# The sheet that leaves before the water does

**The claim:** *A wet silicon sheet wrapped around a post stays wrapped until the liquid beneath it has drained away. The liquid is the glue, so the sheet lets go when the glue is gone.*

Follow one such sheet as it dries. It is 50 nm thick, flat when free, and bent around a cylindrical post to a radius of 5 µm. Small spacers that push but do not stick hold open a uniform gap of 20 nm, and water fills it. As the water evaporates, what remains retreats into narrower places, and its pressure falls further below that of the surrounding air. This pressure deficit is the suction $\Pi$.

In the figure, calculated from an energy balance with typical material values, the sheet's history is the black arrow, read from the bottom up. Each letter belongs to the dot just below it. For the sheet in water, only the blue dots count.

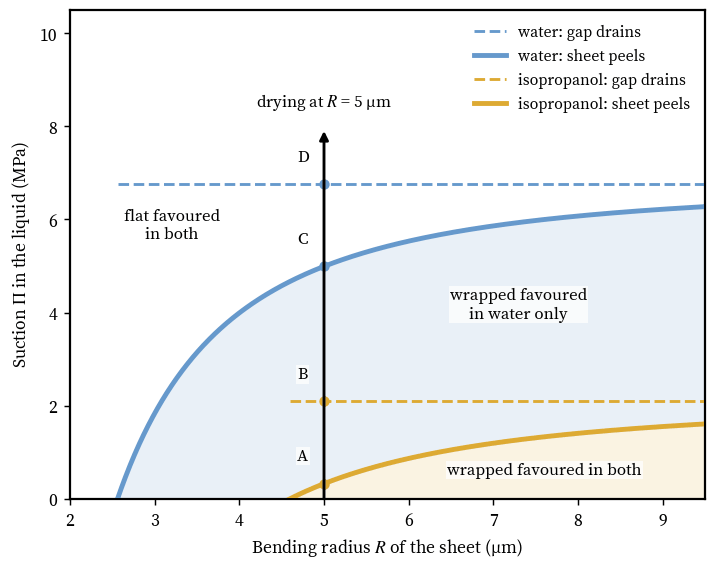

## Where the claim fails

The sheet reaches C before D. At D the gap would drain if the sheet were held in place. At C the sheet is already better off flat, so it peels from its free end while the gap under the still-wrapped part is full.

The order follows from what each event releases. To drain the gap, suction must pay for turning two wet walls into dry ones. Peeling also dries those walls, but it lets the sheet straighten as well, and the stored bending energy pays part of the bill. Peeling therefore needs less suction.

The size of that contribution can be read from the arrow. The distance from C to D is about 1.8 MPa. Multiplied by the gap width, it becomes an energy per area:

$$
1.8\times10^{6}\ \text{Pa}\times 20\times10^{-9}\ \text{m}\approx 36\ \text{mJ/m}^2 .
$$

Compare this with the bending energy of the sheet, whose stiffness is $B=1.77\times10^{-12}$ J:

$$
\frac{B}{2R^2}=\frac{1.77\times10^{-12}\ \text{J}}{2\,(5\times10^{-6}\ \text{m})^2}\approx 35\ \text{mJ/m}^2 .
$$

They agree within the reading error. The space between the dashed and solid lines is the sheet's elastic energy, expressed as a pressure.

## The same sheet in another liquid

If that is right, changing the liquid should leave the distance unchanged, because the sheet is bent just as far. Rinse it in isopropanol instead and measure from A to B. Both yellow dots lie far below their blue partners, yet their separation is the same.

This fixed subtraction has an unequal effect. Going from water to isopropanol lowers the draining suction by a factor of about three, but the peeling suction by a factor of roughly fifteen. Isopropanol's smaller wetting gain is almost used up by the bending, and little is left to resist suction. (The yellow dot at A is the less certain of the two peeling points: the model assumes a peeling edge that is short compared with the post, and at low suction this edge grows longer.)

## Where the claim is nearly right

Now look along the blue lines to the right-hand edge, at $R=9.5$ µm. The bending energy falls as $1/R^2$, so the distance should shrink by a factor of $(9.5/5)^2\approx3.6$, to about 0.5 MPa, and the drawn lines have closed to that. For a gently bent sheet, peeling and draining happen at almost the same suction. For a tightly bent one they are far apart, until the solid curve meets the axis and the water cannot favour wrapping even without suction.

For the sheet on the arrow, C comes early in the drying. At room temperature, water under that suction is in equilibrium with air at about 96 % relative humidity. If the sheet is still wrapped in ordinary room air, the water-filled gap is not what holds it. Something outside this model must do so, such as direct adhesion between the solids or small water bridges left at the spacers.